# Grid-induced curvature error of first-order level-set growth

## 1. Premises and conventions

**Geometry.** Two dimensions. The solid is the region $\varphi<0$, the gas is $\varphi>0$, the front is $\varphi=0$. The unit normal $\mathbf n=(n_x,n_y)$ points from solid to gas. The curvature is
$$K=\nabla\cdot\mathbf n .$$
A solid disc of radius $a$ has $\mathbf n=\mathbf r/r$ and $K=+1/a$. A round hole of radius $b$ in the solid has $\mathbf n=-\mathbf r/r$ and $K=-1/b$. Thus $K>0$ on convex solid and $K<0$ on concave solid.

**Growth law.** The front is to move along $\mathbf n$ with a uniform rate $R>0$:
$$\varphi_t+R\,|\nabla\varphi|=0 .$$

**Signed distance.** At the start of each time step $|\nabla\varphi|=1$ in a band around the front. The front has bounded curvature, and $\varphi$ has bounded derivatives up to third order in the band. The stencil lies inside the band.

**Grid.** Square cells of side $h$, aligned with $x$ and $y$. The one-sided differences are
$$D^{-x}\varphi=\frac{\varphi(x,y)-\varphi(x-h,y)}{h},\qquad D^{+x}\varphi=\frac{\varphi(x+h,y)-\varphi(x,y)}{h},$$
and likewise for $y$.

**Upwinding.** For $R>0$ the discrete slope $G_h$ is
$$G_h^2=\max(D^{-x}\varphi,0)^2+\min(D^{+x}\varphi,0)^2+\max(D^{-y}\varphi,0)^2+\min(D^{+y}\varphi,0)^2 .$$

**Time step.** Forward Euler, $\varphi^{+}=\varphi-R\,\Delta t\,G_h$, with $R\,\Delta t\le Ch$ for a fixed constant $C$. The formula is applied at every point of the band, so that $\varphi^{+}$ is a continuous function whose samples are the nodal values.

**Order symbols.** $O(h^2)$ refers to $h\to0$ at a fixed front. The speed $V$ is the normal displacement of the front in one step, divided by $\Delta t$.

**Claim.**
$$\boxed{V=R\left[1-\frac{hK}{2}\,|n_xn_y|\,(|n_x|+|n_y|)\right]+O(h^2)}$$

## 2. Second derivatives of a signed distance

Since $|\nabla\varphi|=1$, the normal is $\mathbf n=\nabla\varphi$, so $\varphi_x=n_x$ and $\varphi_y=n_y$.

Differentiate $\varphi_x^2+\varphi_y^2=1$ with respect to $x$ and to $y$:
$$n_x\varphi_{xx}+n_y\varphi_{xy}=0,\qquad n_x\varphi_{xy}+n_y\varphi_{yy}=0 .$$
The Hessian $H$ therefore satisfies $H\mathbf n=0$. It is symmetric, so its other eigenvector is the tangent $\mathbf t=(-n_y,n_x)$, and $H=\lambda\,\mathbf t\,\mathbf t^{T}$.

The trace fixes $\lambda$:
$$\lambda=\varphi_{xx}+\varphi_{yy}=\nabla\cdot\mathbf n=K .$$
Hence
$$\varphi_{xx}=K n_y^2,\qquad \varphi_{yy}=K n_x^2,\qquad \varphi_{xy}=-K n_xn_y .$$

Check on the disc, $\varphi=\sqrt{x^2+y^2}-a$: direct differentiation gives $\varphi_{xx}=y^2/r^3=(1/r)(y/r)^2$, as required.

## 3. The active differences

Taylor expansion about the point of evaluation gives
$$D^{-x}\varphi=\varphi_x-\frac h2\varphi_{xx}+O(h^2),\qquad D^{+x}\varphi=\varphi_x+\frac h2\varphi_{xx}+O(h^2).$$

Take first $n_x\neq0$, $n_y\neq0$ and $h$ small enough that both $x$-differences have the sign of $n_x$ and both $y$-differences that of $n_y$.

- If $n_x>0$, both $x$-differences are positive. The max term keeps $D^{-x}\varphi$ and the min term vanishes.
- If $n_x<0$, both are negative. The min term keeps $D^{+x}\varphi$ and the max term vanishes.

With $s_x=\operatorname{sign}n_x$, both cases read
$$D_x=n_x-\frac h2 s_x\varphi_{xx}+O(h^2).$$
Similarly
$$D_y=n_y-\frac h2 s_y\varphi_{yy}+O(h^2).$$

## 4. The discrete slope

Square, using $s_xn_x=|n_x|$:
$$D_x^2=n_x^2-h|n_x|\varphi_{xx}+O(h^2),\qquad D_y^2=n_y^2-h|n_y|\varphi_{yy}+O(h^2).$$
Add, using $n_x^2+n_y^2=1$:
$$G_h^2=1-h\left(|n_x|\varphi_{xx}+|n_y|\varphi_{yy}\right)+O(h^2).$$
Take the root with $\sqrt{1-\epsilon}=1-\epsilon/2+O(\epsilon^2)$:
$$G_h=1-\frac h2\left(|n_x|\varphi_{xx}+|n_y|\varphi_{yy}\right)+O(h^2).$$
Insert the second derivatives from section 2:
$$|n_x|\varphi_{xx}+|n_y|\varphi_{yy}=K\left(|n_x|n_y^2+|n_y|n_x^2\right)=K\,|n_xn_y|\,(|n_x|+|n_y|).$$
Define the direction factor
$$g(\mathbf n)=|n_xn_y|\,(|n_x|+|n_y|).$$
Then
$$G_h=1-\frac{hK}{2}\,g(\mathbf n)+O(h^2).$$

## 5. Normals close to a grid axis

The sign selection of section 3 needs a separate argument when one component of $\mathbf n$ is of order $h$. Let $M>0$ bound $|\varphi_{xx}|$.

**Case $|n_x|\ge Mh$.** The curvature term in $D^{\pm x}\varphi$ is at most $Mh/2$ in magnitude and the remainder is $O(h^2)$. For small $h$ both differences keep the sign of $n_x$, and section 3 applies to the $x$-terms.

**Case $|n_x|<Mh$.** Both $x$-differences are $O(h)$. Whichever of them are kept, their squares add $O(h^2)$ to $G_h^2$. Moreover
$$|n_y|=\sqrt{1-n_x^2}=1+O(h^2),\qquad \varphi_{yy}=Kn_x^2=O(h^2),$$
so the active $y$-difference has magnitude $1+O(h^2)$. Therefore $G_h=1+O(h^2)$.

In this second case $g=O(h)$, hence $hKg/2=O(h^2)$. The formula of section 4 again holds to the stated order. Exchanging $x$ and $y$ covers normals near the other axis. The result is thus uniform in direction.

## 6. From discrete slope to front speed

Let $\mathbf x_0$ be a point of the front with normal $\mathbf n$ and curvature $K$. Move a distance $d$ along $\mathbf n$. For a signed distance:

- $\varphi(\mathbf x_0+d\,\mathbf n)=d$;
- the normal is unchanged;
- the radius of curvature $1/K$ becomes $1/K+d$, so the curvature is $K_d=K/(1+dK)$, which also holds for $K=0$.

After one step,
$$\varphi^{+}(\mathbf x_0+d\,\mathbf n)=d-R\,\Delta t\left[1-\frac h2K_d\,g(\mathbf n)+O(h^2)\right].$$
For small $h$ this is negative at $d=0$ and positive at $d=2R\,\Delta t$. By continuity there is a zero between them. At the zero, $d=O(h)$ and $K_d=K+O(h)$, so
$$d=R\,\Delta t\left[1-\frac{hK}{2}\,g(\mathbf n)+O(h^2)\right].$$
Division by $\Delta t$ gives the claim.

The Euler step adds no separate first-order term. Along the normal $\varphi$ is linear, and the change of curvature during the step enters multiplied by $h$.

## 7. Consequences

**Sign.** Since $g\ge0$:

- convex growth, $K>0$: $V\le R$ to first order in $h$, so the front is slowed;
- concave closure, $K<0$: $V\ge R$ to first order, so the front is hastened;
- flat front, $K=0$: no first-order error in any direction.

**Direction.** Put $\sigma=|n_x|+|n_y|$. Then $\sigma^2=1+2|n_xn_y|$, and
$$g=\frac{\sigma(\sigma^2-1)}{2},\qquad 1\le\sigma\le\sqrt2 .$$
This increases with $\sigma$. It vanishes at $\sigma=1$, where $\mathbf n$ lies along a grid axis. It is largest at $\sigma=\sqrt2$, where $\mathbf n$ lies along a cell diagonal:
$$g_{\max}=\frac{\sqrt2}{2}.$$

**Mean over a circle.** With $\mathbf n=(\cos\theta,\sin\theta)$ and four equal quadrants,
$$\langle g\rangle=\frac{4}{2\pi}\int_0^{\pi/2}\left(\cos^2\theta\sin\theta+\cos\theta\sin^2\theta\right)d\theta=\frac2\pi\left(\frac13+\frac13\right)=\frac{4}{3\pi}.$$

**Removal instead of growth.** For $R<0$ upwinding exchanges the roles of the differences: $\min(D^{-x}\varphi,0)$ and $\max(D^{+x}\varphi,0)$ are used. The half-cell terms in section 3 change sign, so $G_h=1+hKg/2+O(h^2)$. Both signs of $R$ are covered by
$$V=R-\frac{h|R|}{2}\,g(\mathbf n)\,K+O(h^2).$$
The error acts as a curvature-driven motion with the non-negative coefficient $h|R|g/2$.

## 8. Smoothing of a rippled front

Take the speed law without its remainder as the law of motion. Let a flat front have normal $\mathbf n_0$ off the grid axes, and write $g_0=g(\mathbf n_0)$. Let $\eta(s,t)$ be the height along $\mathbf n_0$ above its initial line, with $s$ the coordinate along that line. Then
$$V=\frac{\eta_t}{\sqrt{1+\eta_s^2}},\qquad K=-\frac{\eta_{ss}}{(1+\eta_s^2)^{3/2}}.$$
A crest has $\eta_{ss}<0$ and $K>0$, in line with the convention.

For a small ripple keep terms linear in its amplitude. The change of $g$ with local slope multiplies $K$ and is of second order. Hence
$$\eta_t=R+\frac{hRg_0}{2}\,\eta_{ss}.$$
A ripple of wavenumber $k$ has the solution
$$\eta=Rt+A\,e^{-\Gamma t}\cos ks,\qquad \Gamma=\frac{hRg_0k^2}{2}.$$
After a deposited thickness $L=Rt$ the amplitude has fallen by the factor $\exp(-hg_0k^2L/2)$. The rate $R$ has cancelled. Uniform growth has no such linear decay: for $h\to0$ at fixed $k$ and $L$ the factor tends to 1.

## 9. Accumulated error of a round front

Keep the same law of motion. Let $\varphi$ be reset to the signed distance before each step without moving the front.

**Growing disc.** Write the front in polar form $r=\rho(\theta,t)$, with $\rho(\theta,0)=a$. Its normal speed is
$$V=\frac{\rho_t}{\sqrt{1+(\rho_\theta/\rho)^2}} .$$
Within an open quadrant seek a smooth expansion
$$\rho=\bar r(t)+h\rho_1(\theta,t)+O(h^2),\qquad \bar r=a+Rt .$$
Then $\rho_\theta=O(h)$, so the root is $1+O(h^2)$. The normal angle is $\theta+O(h)$ and $K=1/\bar r+O(h)$. The terms of order $h$ give
$$\frac{\partial\rho_1}{\partial t}=-\frac{R\,g(\theta)}{2\bar r},\qquad \rho_1(\theta,0)=0 .$$
Since $d\bar r=R\,dt$, integration yields
$$h\rho_1=-\frac{h\,g(\theta)}{2}\ln\frac{\bar r}{a}.$$
The computed disc lags behind the true circle by
$$\delta(\theta)=\frac{h\,g(\theta)}{2}\ln\frac{\bar r}{a}.$$
The lag is largest on the diagonals.

**Closing hole.** Let the initial radius be $b_0$ and the true radius $\bar b=b_0-Rt>0$. Now $K=-1/\bar b$ at leading order, and the wall moves inward. The same steps show that the computed wall leads the true wall by
$$\delta(\theta)=\frac{h\,g(\theta)}{2}\ln\frac{b_0}{\bar b}.$$
This expansion holds for $h\to0$ at fixed $\bar b>0$. It does not cover the instant of closure, where $K$ is unbounded.

## 10. Illustration: a growing nitride nodule

Model the nodule by its two-dimensional circular section, with uniform $R$. The radius is $a=$ 30 nm and the grid size is $h=$ 1 nm, so $hK=h/a=$ 0.0333.

**Speed along a diagonal.** Here $g=\sqrt2/2$ and
$$\frac VR=1-\frac{h}{2a}\,\frac{\sqrt2}{2}.$$
The value is 0.9882, a slowing of 1.18 %. The mean slowing over the circle is $(h/2a)\,4/(3\pi)$, or 0.707 %.

**Comparison with the stencil.** For a point of the circle in the first quadrant, with $\epsilon=h/a$ and both $2\cos\theta>\epsilon$ and $2\sin\theta>\epsilon$, the active differences are
$$D_x=\frac{1-\sqrt{1-2\epsilon\cos\theta+\epsilon^2}}{\epsilon},\qquad D_y=\frac{1-\sqrt{1-2\epsilon\sin\theta+\epsilon^2}}{\epsilon}.$$
They give $G_h=\sqrt{D_x^2+D_y^2}$ without a Taylor expansion.

| Normal angle to $x$ axis (degrees) | Slowing from $hKg/2$ (%) | Slowing from stencil, $1-G_h$ (%) |
|---|---|---|
| 15 | 0.510 | 0.506 |
| 30 | 0.986 | 1.00 |
| 45 | 1.18 | 1.21 |

The columns differ by terms of second order in $h/a$.

The first-order expansion of $G_h$ in section 4 is compared here with the full stencil: the slowings $hKg/2$ and $1-G_h$ are plotted against the normal angle for $a=$ 30 nm, with $h=$ 1 nm and $h=$ 3 nm. On the finer grid the two results nearly coincide. On the coarser grid they separate visibly, and the expansion gives too little slowing near the diagonal and too much near the grid axes.

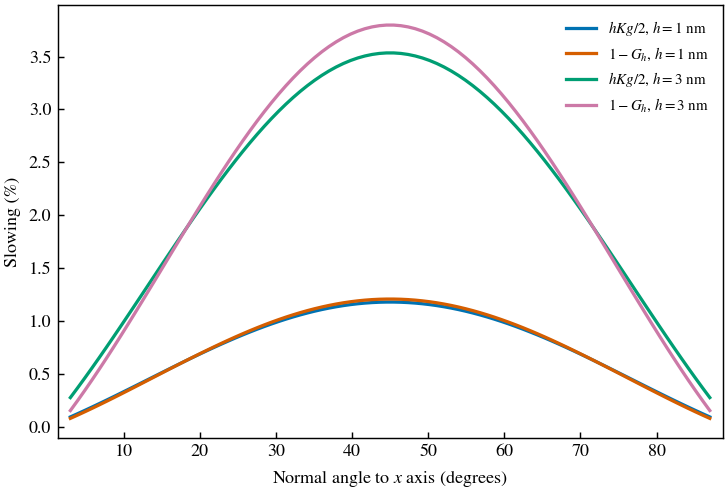

**Accumulated lag.** Let the nodule grow by a further 30 nm, to a true radius $\bar r=$ 60 nm. On the diagonals the computed front then lags by
$$\delta=\frac{\sqrt2\,h}{4}\ln\frac{\bar r}{a},$$
which is 0.245 nm. Along the grid axes the first-order lag is zero, so $\delta$ is also the first-order difference between the axial and diagonal radii of the computed nodule.